# Thermal-mismatch stress of Al on Si: response to one change at a time

**Question.** An Al film on a Si substrate is stress-free at 400 °C ($T_0$ = 673.15 K) and is cooled to room temperature, $T_r$ = 293 K. One condition is then changed. Does the final stress rise or fall, and by how much? Predict by reasoning, then calculate.

## Premises

- The film is bonded to a much thicker substrate. The temperature is uniform, strains are small, and edges are far away.
- The film is linearly elastic with temperature-independent constants. It does not flow or creep, and thermal expansion is its sole source of stress.
- All film grains have [111] along the film normal. The substrate is a (100) plate.
- Tension is positive. Subscripts $f$ and $s$ mean film and substrate; $\alpha$ is the linear expansion coefficient.

Change 7 lifts the premise of a thick substrate, change 8 that of elasticity.

## Stress law

Between $T_0$ and $T$ a free film would acquire the strain $\int_{T_0}^{T}\alpha_f\,dT'$. The substrate imposes the in-plane strain $\int_{T_0}^{T}\alpha_s\,dT'$. The imposed strain minus the free strain is the elastic strain $\varepsilon$, the same in all in-plane directions.

The free surface makes the normal stress zero, so the stress $\sigma$ is equibiaxial. For an isotropic film with Young's modulus $E_f$ and Poisson's ratio $\nu_f$, Hooke's law gives $\varepsilon=(1-\nu_f)\sigma/E_f$. With the biaxial modulus $M=E_f/(1-\nu_f)$,

$$\sigma=M\int_{T_0}^{T}(\alpha_s-\alpha_f)\,dT'=M\,(e_f-e_s),\qquad e_i=\int_{T}^{T_0}\alpha_i\,dT'. \tag{1}$$

Here $e_i$ is the free contraction on cooling, and $\varepsilon=e_f-e_s$. A film that would contract more than its substrate ends in tension.

**Modulus of a cubic film.** With unit normal $\mathbf n$, split the stress tensor into a hydrostatic part and a deviator:

$$\sigma(\mathbf 1-\mathbf{nn})=\tfrac23\sigma\,\mathbf 1+\sigma\left(\tfrac13\mathbf 1-\mathbf{nn}\right).$$

The first part gives the in-plane strain $2\sigma/9B$, with bulk modulus $B=(C_{11}+2C_{12})/3$. In the cube axes the deviator is purely off-diagonal for $\mathbf n\parallel[111]$ and purely diagonal for $\mathbf n\parallel[100]$. In each case one shear modulus $G$ acts, and the in-plane strain is $\sigma/6G$. Hence

$$\frac1M=\frac{2}{9B}+\frac{1}{6G},\qquad G_{111}=C_{44},\qquad G_{100}=\frac{C_{11}-C_{12}}{2}. \tag{2}$$

The strain is isotropic in the plane, so grains rotated about $\mathbf n$ fit together and share this $M$. For an isotropic solid, (2) reduces to $E_f/(1-\nu_f)$.

## Expansion model

Assume for both solids the Grüneisen relation $\alpha=\gamma c_V/3B$, with constant $\gamma/B$ and a Debye heat capacity $c_V$ per volume. With Debye temperature $\theta$,

$$\alpha(T)=A\,c(\theta/T),\qquad c(x)=3\int_0^1 q^2\left[\frac{qx/2}{\sinh(qx/2)}\right]^2dq. \tag{3}$$

The amplitude $A$ is the high-temperature limit of $\alpha$, fixed by the compiled value at $T_r$. Since $\sinh v/v$ increases with $v>0$, $c$ rises with $T$ and falls with $\theta$. All stresses below belong to this model.

The squared bracket in (3) is the $T$-derivative of $q\theta/(e^{q\theta/T}-1)$. The temperature integral in (1) is therefore

$$e=A\,[u(T_0)-u(T)],\qquad u(T)=3\theta\int_0^1\frac{q^3\,dq}{e^{q\theta/T}-1}. \tag{4}$$

**Series for the predictions.** The squared bracket is $1-(qx)^2/12+\dots$, so $c=1-x^2/20+\dots$. Put $\Delta T=T_0-T_r$. For cooling to $T_r$, to order $\theta^2$,

$$e\approx A\,\Delta T\left[1-\frac{\theta^2}{20\,T_rT_0}\right]. \tag{5}$$

Inserting $A\approx\alpha(T_r)\,[1+\theta^2/20T_r^2]$ gives, to the same order,

$$e\approx\alpha(T_r)\,\Delta T\left[1+\frac{\theta^2\,\Delta T}{20\,T_r^2\,T_0}\right]. \tag{6}$$

## Reference case

Compiled values:

| Quantity | Al | Si |
|---|---|---|
| $C_{11}$, $C_{12}$ (GPa) | 106.75, 60.41 (Blaschke) | 165.64, 63.94 (Oses 2018) |
| $C_{44}$ (GPa) | 28.34 (Blaschke) | not used |
| $\alpha(T_r)$ (ppm/K) | 23.1 (Kaye and Laby) | 2.6 (Kaye and Laby) |
| $\theta$ (K) | 428 (Wikipedia) | 645 (Råsander 2015) |

Equation (2) gives $M$ = 113.5 GPa for the film and $M_s$ = 180.2 GPa for the substrate. Equation (3) gives $A_f$ = 25.6 ppm/K and $A_s$ = 3.27 ppm/K. With $\Delta\alpha=\alpha_f-\alpha_s$:

| $T$ (K) | $\alpha_f$ (ppm/K) | $\alpha_s$ (ppm/K) | $\Delta\alpha$ (ppm/K) |
|---|---|---|---|
| 193 | 20.30 | 1.99 | 18.31 |
| 293 | 23.10 | 2.60 | 20.50 |
| 673 | 25.13 | 3.13 | 22.00 |

Because $A_f>A_s$ and $\theta_f<\theta_s$, the model has $\Delta\alpha>0$ at every $T>0$. Each step of cooling adds tension.

Equation (4) gives $e_f$ = 0.931 % and $e_s$ = 0.112 %, so $\varepsilon$ = 0.819 %. The reference stress is tensile:

**$\sigma_{\rm ref}$ = 929 MPa.**

Each change starts from this case, and $\delta\sigma$ is the new stress minus the old.

## Change 1: stress-free temperature lowered by 100 K

*Prediction.* The hot end of the integral is cut off, so the tension falls. From (1),

$$\frac{\partial\sigma}{\partial T_0}=M\,\Delta\alpha(T_0).$$

The slope is 2.50 MPa/K, which predicts $\delta\sigma\approx$ −250 MPa.

*Calculation.* Equation (4) with $T_0$ = 573 K gives $\sigma$ = 680 MPa and $\delta\sigma$ = −249 MPa. The fall is smaller than predicted: the mean of $\Delta\alpha$ over the removed interval lies below $\Delta\alpha(T_0)$.

## Change 2: final temperature lowered by 100 K

*Prediction.* The integral is extended at the cold end, so the tension rises. From (1),

$$\frac{\partial\sigma}{\partial T}=-M\,\Delta\alpha(T).$$

At $T_r$ the magnitude of the slope is 2.33 MPa/K, less than at the hot end. Expect $\delta\sigma\approx$ +233 MPa.

*Calculation.* Equation (4) with $T$ = 193 K gives $\sigma$ = 1152 MPa and $\delta\sigma$ = +223 MPa. The rise is smaller than predicted: the mean of $\Delta\alpha$ over the added interval lies below $\Delta\alpha(T_r)$.

*Consequence.* Changes 1 and 2 add, since they act on separate parts of the integral. Together they shift the cooling interval downward at fixed length and change the stress by −26.4 MPa. With constant coefficients this shift would have no effect. The position of the interval matters as well as its length.

## Change 3: coefficients frozen at their room-temperature values

*Prediction.* Both coefficients are larger above $T_r$ than at $T_r$, so freezing them reduces both contractions. A smaller $e_f$ lowers the stress; a smaller $e_s$ raises it. Equation (6) decides between them:

$$\delta\sigma\approx-\frac{M\,\Delta T^2}{20\,T_r^2\,T_0}\left[\alpha_f(T_r)\,\theta_f^2-\alpha_s(T_r)\,\theta_s^2\right].$$

The film term is 3.91 times the substrate term. The stress falls, with $\delta\sigma\approx$ −44.7 MPa.

*Calculation.* Equation (1) becomes $\sigma=M\,\Delta\alpha(T_r)\,\Delta T$ = 885 MPa, so $\delta\sigma$ = −44.8 MPa.

## Change 4: film Debye temperature raised by 25 %

Take a model film with $\theta_f'$ = 535 K and unchanged $M$. The sign of the response depends on what is held fixed.

**(a) Fixed $\alpha_f(T_r)$.**

*Prediction.* The curve $\alpha_f(T)$ is pinned at the cold end. With a higher Debye temperature it lies further below its limit there and has more left to rise. The stress increases. From (6),

$$\delta\sigma\approx M\,\alpha_f(T_r)\,\frac{\Delta T^2\,(\theta_f'^2-\theta_f^2)}{20\,T_r^2\,T_0},$$

which is +33.8 MPa.

*Calculation.* The amplitude becomes $A_f$ = 27.1 ppm/K. Equation (4) gives $\sigma$ = 963 MPa and $\delta\sigma$ = +34.1 MPa.

**(b) Fixed $A_f$.**

*Prediction.* Now the high-temperature limit is pinned. Since $c$ falls with $\theta$, the film expands less at every temperature, and the stress decreases. From (5),

$$\delta\sigma\approx-M A_f\,\frac{\Delta T\,(\theta_f'^2-\theta_f^2)}{20\,T_rT_0},$$

which is −28.9 MPa.

*Calculation.* Equation (4) gives $\sigma$ = 903 MPa and $\delta\sigma$ = −26.1 MPa.

## Change 5: substrate expansion doubled

Take a model substrate with $\alpha_s$ multiplied by $\lambda$ at every temperature, here $\lambda=2$.

*Prediction.* The substrate follows more of the film's contraction, so the tension falls. Room-temperature coefficients give the relative change $-\alpha_s/(\alpha_f-\alpha_s)$ = −12.7 %, or $\delta\sigma\approx$ −118 MPa.

*Calculation.* By (1), $\sigma=M(e_f-\lambda e_s)$ = 802 MPa, so $\delta\sigma=-Me_s$ = −128 MPa. The fall is larger than predicted. The substrate has the higher Debye temperature, so by (6) its mean coefficient exceeds its room-temperature value by the larger factor.

*Consequence.* The final stress vanishes at $\lambda=e_f/e_s$ = 8.28 and is compressive for larger $\lambda$.

## Change 6: film texture changed from (111) to (100)

*Prediction.* Thermal expansion of a cubic crystal is isotropic, so $\varepsilon$ stays the same. So does $B$. The shear modulus drops from 28.34 GPa to 23.17 GPa, so $M$ and the stress fall. Differentiating (2),

$$\frac{\delta\sigma}{\sigma}\approx\frac{M}{6G}\,\frac{\delta G}{G}.$$

The factor $M/6G$ = 0.667 is the shear share of the compliance. With $\delta G/G$ = −18.2 %, expect $\delta\sigma\approx$ −113 MPa.

*Calculation.* Equation (2) gives $M_{100}$ = 98.8 GPa. Then $\sigma$ = 809 MPa and $\delta\sigma$ = −120 MPa.

## Change 7: film thickness doubled

Assume thicknesses $h_f$ = 1000 nm and $h_s$ = 0.7 mm, and a free plate with small deflection. Put $r=h_f/h_s$ and $m=M/M_s$. The curvature $\kappa$ is positive when the film side is concave.

*Prediction.* Equation (1) contains no thickness, so any response of the stress comes from deformation of the substrate. The film loads the substrate surface with a force $N=\sigma h_f$ per unit width.

- The force gives the uniform strain $-N/M_sh_s$.
- Its moment $Nh_s/2$ gives Stoney's curvature $\kappa=6N/M_sh_s^2$ and a further surface strain $-\kappa h_s/2=-3N/M_sh_s$.

The sum is $-4mr\varepsilon$, so to first order in $r$ the film loses the fraction $4mr$ = 0.360 % of its stress. Doubling $h_f$ doubles this loss: $\delta\sigma\approx$ −3.34 MPa. To leading order the curvature doubles.

*Calculation.* Let the substrate occupy $-h_s<z<0$ and the film $0<z<h_f$. Measured from the free substrate, the in-plane strain is $\varepsilon_0-\kappa z$. The stress is $M_s(\varepsilon_0-\kappa z)$ in the substrate and $M(\varepsilon+\varepsilon_0-\kappa z)$ in the film. Zero net force and zero net moment fix $\varepsilon_0$ and $\kappa$. The mean film stress and the curvature are

$$\bar\sigma=M\varepsilon\,\frac{1+mr^3}{D},\qquad \kappa=\frac{6\,\varepsilon\,m\,r\,(1+r)}{h_s\,D}, \tag{7}$$

$$D=1+4mr+6mr^2+4mr^3+m^2r^4.$$

For $r\to0$, (7) returns (1). On doubling $h_f$, $\bar\sigma$ goes from 926.0 MPa to 922.7 MPa, so $\delta\sigma$ = −3.33 MPa. The curvature goes from 0.0630 m⁻¹ to 0.126 m⁻¹, a factor of 1.996.

## The elastic responses compared

| Change | Predicted $\delta\sigma$ (MPa) | Calculated $\delta\sigma$ (MPa) | Calculated $\delta\sigma/\sigma_{\rm ref}$ (%) |
|---|---|---|---|
| 1. Lower $T_0$ | −250 | −249 | −26.8 |
| 2. Lower $T$ | +233 | +223 | +23.9 |
| 3. Frozen coefficients | −44.7 | −44.8 | −4.82 |
| 4a. Higher $\theta_f$, fixed $\alpha_f(T_r)$ | +33.8 | +34.1 | +3.66 |
| 4b. Higher $\theta_f$, fixed $A_f$ | −28.9 | −26.1 | −2.81 |
| 5. Doubled $\alpha_s$ | −118 | −128 | −13.7 |
| 6. (100) texture | −113 | −120 | −13.0 |
| 7. Doubled $h_f$ | −3.34 | −3.33 | −0.358 |

Every prediction has the calculated sign. The largest deviation is 11 % of the calculated change, in case 4b.

## Change 8: the film may yield

Take a model film that is elastic and perfectly plastic, with an assumed temperature-independent yield stress $\sigma_Y$ = 200 MPa. For equibiaxial stress the von Mises criterion reads $|\sigma|=\sigma_Y$.

*Prediction.* The mismatch strain grows throughout the cooling, and $\sigma_{\rm ref}>\sigma_Y$. The stress therefore follows (1) up to $\sigma_Y$ and then stays there. The hot-end slope puts the onset of yield after a cooling of $\sigma_Y/[M\,\Delta\alpha(T_0)]$ = 80.1 K.

*Calculation.* Solving $\sigma(T)=\sigma_Y$ with (1) and (4) gives a cooling of 80.3 K, so (1) holds for this film from $T_0$ down to 593 K. At $T_r$ the stress is $\sigma_Y$, and $\delta\sigma$ = −729 MPa. The rest of the mismatch is plastic strain, $\varepsilon_p=e_f-e_s-\sigma_Y/M$ = 0.643 %.

*Consequence.* The elastic stresses found in changes 1 to 6 all exceed $\sigma_Y$. In the yielding film these changes alter the plastic strain and leave the final stress at $\sigma_Y$.

The film stress is plotted against the cooling $T_0-T$, from fixed $T_0$ = 673 K down to room temperature, for the reference case and changes 3, 5 and 8. The elastic reference film gains tension almost linearly and reaches 929 MPa, while frozen coefficients or a doubled $\alpha_s$ reduce the slope and give 885 MPa and 802 MPa. The yielding film follows the reference curve for the first 80.3 K and then stays at $\sigma_Y$ = 200 MPa.

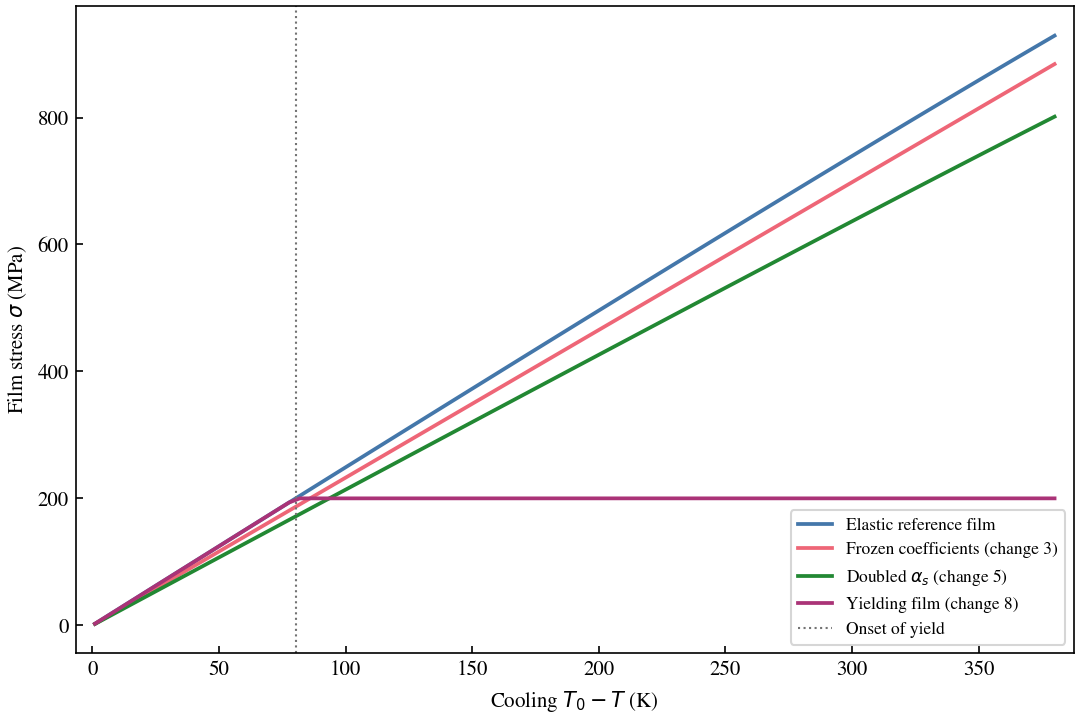

